# Appendix A. The slow-variation assumption behind the gradient coefficient 1/9

The kinetic energy of a weakly modulated electron gas is the Thomas–Fermi energy plus 1/9 of the von Weizsäcker energy, provided that the wave number $q$ of the modulation is small compared with the diameter $2k_F$ of the Fermi sphere. The first correction to this assumption of slow variation multiplies the coefficient 1/9 by $1+\tfrac{8}{15}(q/2k_F)^2$. In a model of sodium with an assumed single free electron per atom, this factor is 1.69 at the reciprocal-lattice vector $G_{110}$, where the unexpanded Lindhard function gives 4.89 in its place.

## A.1 Premises and conventions

The system is an infinite, three-dimensional, spin-unpolarised gas of non-interacting electrons at zero temperature, with dispersion $\varepsilon_k=\hbar^2k^2/2m$ and mean density $n_0$. Its Fermi wave number, Fermi energy and density of states at the Fermi level (per unit volume, both spins) are

$$
k_F=(3\pi^2n_0)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad N(0)=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n_0}{2E_F}. \tag{A1}
$$

A static potential energy $v(\mathbf r)=v_q\cos(\mathbf q\cdot\mathbf r)$ with $q>0$ acts on each electron, and the number of electrons is fixed. To first order in $v_q$ the density is

$$
n(\mathbf r)=n_0+n_q\cos(\mathbf q\cdot\mathbf r),\qquad n_q=\chi_0(q)\,v_q, \tag{A2}
$$

which defines the static response function $\chi_0$. Wave numbers are measured by $\eta=q/2k_F$.

Two separate assumptions lead to the coefficient 1/9. The first is weak modulation: densities are kept to first order and energies to second order in the amplitude, at fixed $q$. It is retained throughout. The second is slow variation, $\eta\ll1$, and it is the one to be dropped.

## A.2 The kinetic kernel at arbitrary wave number

First-order perturbation theory for the plane waves, with occupation numbers $f_{\mathbf k}$ equal to 1 inside the Fermi sphere and 0 outside, gives

$$
\chi_0(q)=2\int\!\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}
=-4\,\mathrm P\!\!\int_{k<k_F}\!\frac{d^3k}{(2\pi)^3}\,\frac{1}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}}. \tag{A3}
$$

The factor 2 counts spin, and P denotes the principal value. The second form follows from the substitution $\mathbf k\to-\mathbf k-\mathbf q$ in the term containing $f_{\mathbf k+\mathbf q}$. The integrand of the first form is negative wherever it does not vanish, so $\chi_0<0$.

Let $k_Fu$ be the component of $\mathbf k$ along $\mathbf q$. The energy denominator is then $4E_F\,\eta\,(u+\eta)$, and the slice of the Fermi sphere at given $u$ has area $\pi k_F^2(1-u^2)$. Hence $\chi_0=-N(0)F(\eta)$, with the Lindhard function

$$
F(\eta)=\frac{1}{4\eta}\,\mathrm P\!\!\int_{-1}^{1}\frac{1-u^2}{u+\eta}\,du
=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|. \tag{A4}
$$

The integral is done by writing $1-u^2=(1-\eta^2)+(\eta-u)(\eta+u)$.

The response function determines the non-interacting kinetic-energy functional $T_s[n]$ to second order in the amplitude. The first-order change of $T_s$ vanishes because the cosine averages to zero, and translational invariance makes the second-order change diagonal in the wave vector. In a volume $V$ the total energy therefore changes by

$$
\frac{\Delta E}{V}=\frac14K(q)\,n_q^2+\frac12v_q\,n_q, \tag{A5}
$$

where the first term is $\Delta T_s/V$ and defines the kinetic kernel $K$. By the Hohenberg–Kohn variational principle the ground-state density minimises this expression, which gives $n_q=-v_q/K$. Comparison with (A2) shows that $K=-1/\chi_0$. The dimensionless kernel is

$$
\Phi(\eta)\equiv N(0)K(q)=-\frac{N(0)}{\chi_0(q)}=\frac{1}{F(\eta)}, \tag{A6}
$$

and at the minimum

$$
n_q=-\frac{N(0)\,v_q}{\Phi},\qquad \frac{\Delta E}{V}=-\frac{N(0)\,v_q^2}{4\Phi}. \tag{A7}
$$

No condition on the size of $\eta$ has been used in (A3)–(A7).

## A.3 Where slow variation enters

The Thomas–Fermi and von Weizsäcker functionals are

$$
T_{\rm TF}=\frac{3\hbar^2}{10m}(3\pi^2)^{2/3}\!\int n^{5/3}\,d^3r,\qquad
T_{\rm W}=\frac{\hbar^2}{8m}\int\frac{|\nabla n|^2}{n}\,d^3r. \tag{A8}
$$

Insert the density (A2), expand to second order in $n_q$, and use the mean value 1/2 of a squared sine or cosine. The second derivative of the Thomas–Fermi energy density at $n_0$ is $2E_F/3n_0=1/N(0)$, so $\Delta T_{\rm TF}/V=n_q^2/4N(0)$. The von Weizsäcker term gives $T_{\rm W}/V=\hbar^2q^2n_q^2/16mn_0$. By the definitions (A5) and (A6), the dimensionless kernels of the two functionals are 1 and $3\eta^2$. The combination $T_{\rm TF}+\lambda T_{\rm W}$ with a constant $\lambda$ thus has the kernel

$$
\Phi_{{\rm TF}+\lambda{\rm W}}=1+3\lambda\eta^2. \tag{A9}
$$

To match this polynomial to (A6), the Lindhard function is expanded. For $\eta<1$ the logarithm in (A4) equals $2\sum_{j\ge0}\eta^{2j+1}/(2j+1)$, and collecting powers gives

$$
F(\eta)=1-\sum_{j=1}^{\infty}\frac{\eta^{2j}}{4j^2-1}
=1-\frac{\eta^2}{3}-\frac{\eta^4}{15}-\frac{\eta^6}{35}-\cdots. \tag{A10}
$$

Write $\Phi=\sum_{j\ge0}c_j\eta^{2j}$. The identity $\Phi F=1$, taken order by order, yields the recursion

$$
c_0=1,\qquad c_j=\sum_{i=1}^{j}\frac{c_{j-i}}{4i^2-1}\quad(j\ge1). \tag{A11}
$$

Its first steps are $c_1=\tfrac13$, $c_2=\tfrac19+\tfrac1{15}=\tfrac8{45}$ and $c_3=\tfrac{8}{135}+\tfrac1{45}+\tfrac1{35}=\tfrac{104}{945}$, so that

$$
\Phi(\eta)=1+\frac{\eta^2}{3}+\frac{8\eta^4}{45}+\frac{104\,\eta^6}{945}+\cdots. \tag{A12}
$$

The partial sum through the power $\eta^{2J}$ is denoted by $\Phi_{2J}$. The constant $\Phi_0=1$ is the Thomas–Fermi kernel. Equating $\Phi_2=1+\eta^2/3$ with (A9) gives $3\lambda=1/3$, that is,

$$
\lambda=\frac19. \tag{A13}
$$

Slow variation has entered at two points. The expansion (A10) requires $\eta<1$, and the replacement of the series (A12) by $\Phi_2$ requires $\eta\ll1$. Keeping further terms relaxes the second requirement and leaves the first in force.

## A.4 The first correction

The first term discarded in (A13) is $8\eta^4/45$. Since it is proportional to $q^4$, it corresponds to a term of the functional with four gradients. Terms with three or four differentiated factors of the density, such as those containing $|\nabla n|^2\nabla^2n$ or $|\nabla n|^4$, begin at third or fourth order in $n_q$, so $\chi_0$ does not fix their coefficients. At second order in the amplitude, each remaining four-gradient term reduces to a multiple of $q^4n_q^2$, and all of them can be represented by the single expression

$$
T_4=B\int\frac{(\nabla^2n)^2}{n^{5/3}}\,d^3r. \tag{A14}
$$

The power of $n$ follows from dimensional analysis, with $B$ a pure number times $\hbar^2/m$.

For the density (A2), $\nabla^2n=-q^2n_q\cos(\mathbf q\cdot\mathbf r)$, and therefore $T_4/V=Bq^4n_q^2/2n_0^{5/3}$. The kernel of (A14) is $2Bq^4/n_0^{5/3}$. With $N(0)=3mn_0/\hbar^2k_F^2$ and $8\eta^4/45=q^4/90k_F^4$, the matching condition reads

$$
\frac{6mB\,q^4}{\hbar^2k_F^2\,n_0^{2/3}}=\frac{q^4}{90\,k_F^4},
\qquad\text{so that}\qquad
B=\frac{\hbar^2}{540\,(3\pi^2)^{2/3}\,m}. \tag{A15}
$$

The coefficient is positive. The correction thus raises the kinetic energy of a given modulation and, by (A7), reduces the density induced by a given potential.

The correction can also be expressed as a dependence of the gradient coefficient on wave number. Define $\lambda(\eta)$ as the value for which (A9) reproduces the Lindhard kernel at the given $\eta$:

$$
\lambda(\eta)\equiv\frac{\Phi(\eta)-1}{3\eta^2}
=\frac19\left[1+\frac{8}{15}\eta^2+O(\eta^4)\right]. \tag{A16}
$$

The relative correction to the coefficient 1/9 is $8\eta^2/15$. This is also the ratio of $T_4$ to $T_{\rm W}/9$ at second order in the amplitude.

## A.5 Remainder and radius of convergence

The coefficients in (A10) form a telescoping sum,

$$
\sum_{j=1}^{\infty}\frac1{4j^2-1}=\frac12\sum_{j=1}^{\infty}\left(\frac1{2j-1}-\frac1{2j+1}\right)=\frac12. \tag{A17}
$$

For complex $\eta$ in the unit disc, the series (A10) therefore differs from 1 by at most 1/2 and has no zero. Its reciprocal is analytic there, and (A12) converges for $|\eta|<1$.

By induction in (A11), every $c_j$ is positive. The term $i=j$ of the recursion then gives the lower bound $c_j\ge1/(4j^2-1)$. For $\eta>1$ the terms $c_j\eta^{2j}$ consequently grow without limit as $j\to\infty$, and the series diverges. The radius of convergence is $\eta=1$, or $q=2k_F$.

Positivity also bounds the remainder inside this radius. Equation (A4) gives $F\to1/2$ as $\eta\to1$, so the monotone convergence theorem yields $\sum_jc_j=2$. For $\eta\le1$, the tail of the series is at least its first term, and at most its first power of $\eta$ times the sum of its coefficients. The first two cases are

$$
\frac{8}{45}\eta^4\le\Phi-\Phi_2\le\frac23\eta^4,\qquad
\frac{104}{945}\eta^6\le\Phi-\Phi_4\le\frac{22}{45}\eta^6. \tag{A18}
$$

For $0<\eta\le1$, both truncations thus underestimate the kinetic kernel, and the first correction supplies at least $(8/45)/(2/3)=4/15$ of what $\Phi_2$ lacks. Over the same interval $\lambda(\eta)$ is a power series with positive coefficients, and it rises monotonically from 1/9 to $\lambda(1)=1/3$. Solving $1-\Phi_{2J}/\Phi=1/100$ with the closed form (A4) shows that the error of the kernel reaches 1 percent at $\eta$ = 0.478 for $\Phi_2$, and at $\eta$ = 0.651 for $\Phi_4$.

## A.6 The kernel beyond the radius of convergence

The logarithm in (A4) is unchanged under $\eta\to1/\eta$, while its prefactor changes sign. Hence $F(\eta)+F(1/\eta)=1$, and (A10) gives, for $\eta>1$,

$$
F(\eta)=\sum_{j=1}^{\infty}\frac{\eta^{-2j}}{4j^2-1}
=\frac1{3\eta^2}\left[1+\frac1{5\eta^2}+\frac3{35\eta^4}+\cdots\right]. \tag{A19}
$$

By (A17), the coefficients that follow the 1 in the bracket add up to $3(\tfrac12-\tfrac13)=\tfrac12$. The bracket therefore has no zero for $|\eta|>1$, and its reciprocal has a convergent expansion throughout that region:

$$
\Phi(\eta)=3\eta^2-\frac35-\frac{24}{175\,\eta^2}-\cdots. \tag{A20}
$$

The leading term is the kernel of the full von Weizsäcker functional, and the constant is $-3/5$ in place of the Thomas–Fermi value 1. In terms of (A16), $\lambda(\eta)=1-8/(15\eta^2)+O(\eta^{-4})$. The coefficients 1/9 and 1 are thus the limits of one function at small and at large wave number.

## A.7 Size of the correction for sodium at $G_{110}$

Sodium is body-centred cubic, the structure listed with the compiled values of Tran (2019) and Riffe (2024). It is modelled here as a gas with the free-electron mass and an assumed valence of $Z$ = 1 electron per atom, weakly modulated by the lattice potential. The numbers that follow belong to this model.

A cubic cell of edge $a$ holds two atoms, so $n_0=2Z/a^3$ and $k_F=(6\pi^2Z)^{1/3}/a$. The reciprocal-lattice vectors are $(2\pi/a)(h,k,l)$ with $h+k+l$ even. The shortest nonzero ones are the twelve of type (110), of length $G_{110}=2\sqrt2\,\pi/a$. They form six cosine waves whose second-order energies add, so the ratios found for one wave hold for the whole set. At $q=G_{110}$,

$$
\eta_{110}=\frac{G_{110}}{2k_F}=\left(\frac{\sqrt2\,\pi}{3Z}\right)^{1/3}. \tag{A21}
$$

The lattice constant cancels, and $\eta_{110}$ = 1.140. This exceeds 1, so every nonzero reciprocal-lattice vector of the model lies outside the radius of convergence of (A12).

**The first correction.** At $\eta_{110}$ the gradient term $\eta^2/3$ contributes 0.433 to the kernel, and the correction $8\eta^4/45$ contributes 0.300. The correction is 69.3 percent of the term that carries the coefficient 1/9, and it raises the effective coefficient from 0.111 to 0.188. The whole kernel increases by 20.9 percent. By (A7), the induced density and the magnitude of the second-order energy at fixed $v_q$ both decrease by 17.3 percent.

**Comparison with the Lindhard kernel.** The closed form (A4) gives $F(\eta_{110})$ = 0.321, and hence $\Phi$ = 3.12 and $\lambda(\eta_{110})$ = 0.543. The table lists each approximate kernel, the coefficient $\lambda$ that makes (A9) equal to it, and the amplitude that it predicts through (A7), divided by the Lindhard amplitude. The last column is also the ratio of the second-order energies at fixed $v_q$.

| Approximation | Kernel at $\eta_{110}$ | Equivalent $\lambda$ | Amplitude ratio |
|---|---|---|---|
| Thomas–Fermi, $\Phi_0$ | 1 | 0 | 3.12 |
| $T_{\rm TF}+T_{\rm W}/9$, $\Phi_2$ | 1.43 | 0.111 | 2.17 |
| With the first correction, $\Phi_4$ | 1.73 | 0.188 | 1.80 |
| With the next correction, $\Phi_6$ | 1.97 | 0.250 | 1.58 |
| Lindhard, $1/F$ | 3.12 | 0.543 | 1 |
| $T_{\rm TF}+T_{\rm W}$, $1+3\eta^2$ | 4.90 | 1 | 0.636 |
| Two terms of (A20) | 3.30 | 0.590 | 0.945 |
| Three terms of (A20) | 3.19 | 0.562 | 0.976 |

The first correction moves the kernel towards the Lindhard value. It supplies 17.8 percent of the deficit $\Phi-\Phi_2$ = 1.68, which is less than the fraction 4/15 guaranteed for $\eta\le1$. The corrected kernel is still 44.4 percent too small.

The equivalent gradient coefficient $\lambda(\eta)$ of (A16) is plotted against $\eta$ for the Lindhard kernel and for the truncations $\Phi_2$, $\Phi_4$ and $\Phi_6$. All four curves start from 1/9, but the Lindhard curve rises steeply through 1/3 at the radius of convergence, $\eta=1$, and then bends over towards the von Weizsäcker value 1. At $\eta_{110}$ = 1.140, just beyond that radius, it has reached 0.543, whereas the first correction gives only 0.188.

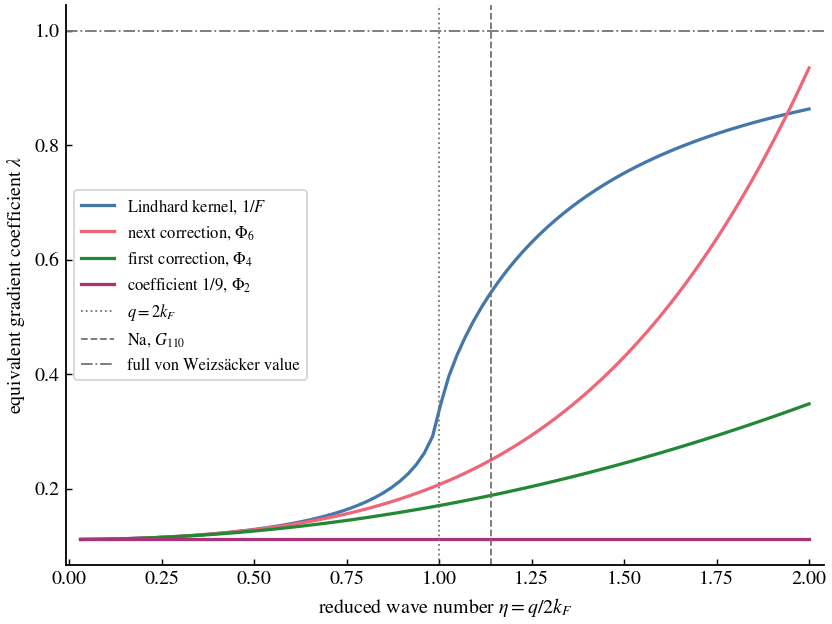

**Higher orders.** The sixth-order term is 80.4 percent of the fourth-order term. Continuing the recursion (A11), the terms $c_j\eta_{110}^{2j}$ fall from 0.433 at $j=1$ to 0.185 at $j=7$, and then rise to 0.187 at $j=8$ and 0.194 at $j=9$. The partial sums $\Phi_{16}$ = 2.94 and $\Phi_{18}$ = 3.13 lie on either side of the Lindhard value. Since all terms are positive, each later partial sum lies farther above it, and the sequence grows without bound.

The expansion (A20) converges at $\eta_{110}$. Its first two terms exceed the Lindhard kernel by 5.84 percent, and its first three by 2.45 percent. Both are closer to it than $\Phi_2$, $\Phi_4$ or $\Phi_6$.

**Energy scale.** For a single wave of relative amplitude $A=n_q/n_0$, equations (A1), (A5) and (A6) give the kinetic energy per electron as

$$
\frac{\Delta T_s}{n_0V}=\frac16E_FA^2\,\Phi. \tag{A22}
$$

Take an assumed lattice constant $a$ = 0.42 nm and an assumed amplitude $A$ = 0.1. The model then has $k_F$ = 9.28 nm$^{-1}$ and $E_F$ = 3.28 eV. The Thomas–Fermi term costs 5.47 meV per electron, the term $T_{\rm W}/9$ adds 2.37 meV, and the correction $T_4$ adds 1.64 meV. Their sum is 9.48 meV, against 17.0 meV from the Lindhard kernel.

## A.8 The correction expressed as a local-field factor

Now let the electrons interact, in a rigid neutralising background, through the Coulomb potential $v_C(q)=e^2/\epsilon_0q^2$ (SI units). The static local-field factor $\mathcal G(q)$ is defined by writing the linear response $\chi$ to an external potential as

$$
-\frac1{\chi(q)}=K(q)+v_C(q)\,[1-\mathcal G(q)]=\frac{\Phi+s\,(1-\mathcal G)}{N(0)},
\qquad s\equiv N(0)\,v_C=\frac{1}{\pi k_Fa_0\,\eta^2}, \tag{A23}
$$

where $a_0=4\pi\epsilon_0\hbar^2/me^2$ is the Bohr radius. The kinetic kernel and the local-field factor occur in the combination $\Phi-s\mathcal G$. Replacing $\Phi$ by $\Phi_{2J}$ at fixed $\mathcal G$ therefore gives the same $\chi$ as keeping the Lindhard kernel and adding to $\mathcal G$ the error

$$
\Delta\mathcal G_{2J}=\pi k_Fa_0\,\eta^2\,(\Phi-\Phi_{2J}). \tag{A24}
$$

For the functional with coefficient 1/9, the expansion (A12) gives

$$
\Delta\mathcal G_2=\frac{8\pi}{45}\,k_Fa_0\,\eta^6+O(\eta^8). \tag{A25}
$$

The assumption of slow variation thus leaves the $\eta^2$ and $\eta^4$ terms of the equivalent local-field factor unchanged, and it first appears at order $\eta^6$.

At $G_{110}$, with the assumed lattice constant, $s$ = 0.499 and $\Delta\mathcal G_2$ = 3.37. The first correction removes 0.602 of this error and leaves $\Delta\mathcal G_4$ = 2.77. Both errors exceed 1, so in either truncation the omitted part of the kinetic kernel is larger than the entire Hartree kernel $v_C(G_{110})$.

In the random-phase approximation, defined by $\mathcal G=0$, the screened density amplitude is proportional to $1/(\Phi+s)$. The first correction lowers this amplitude by 13.4 percent. The screened (110) amplitude of the model is 1.87 times its Lindhard value with the coefficient 1/9 alone, and 1.62 times that value with the first correction included.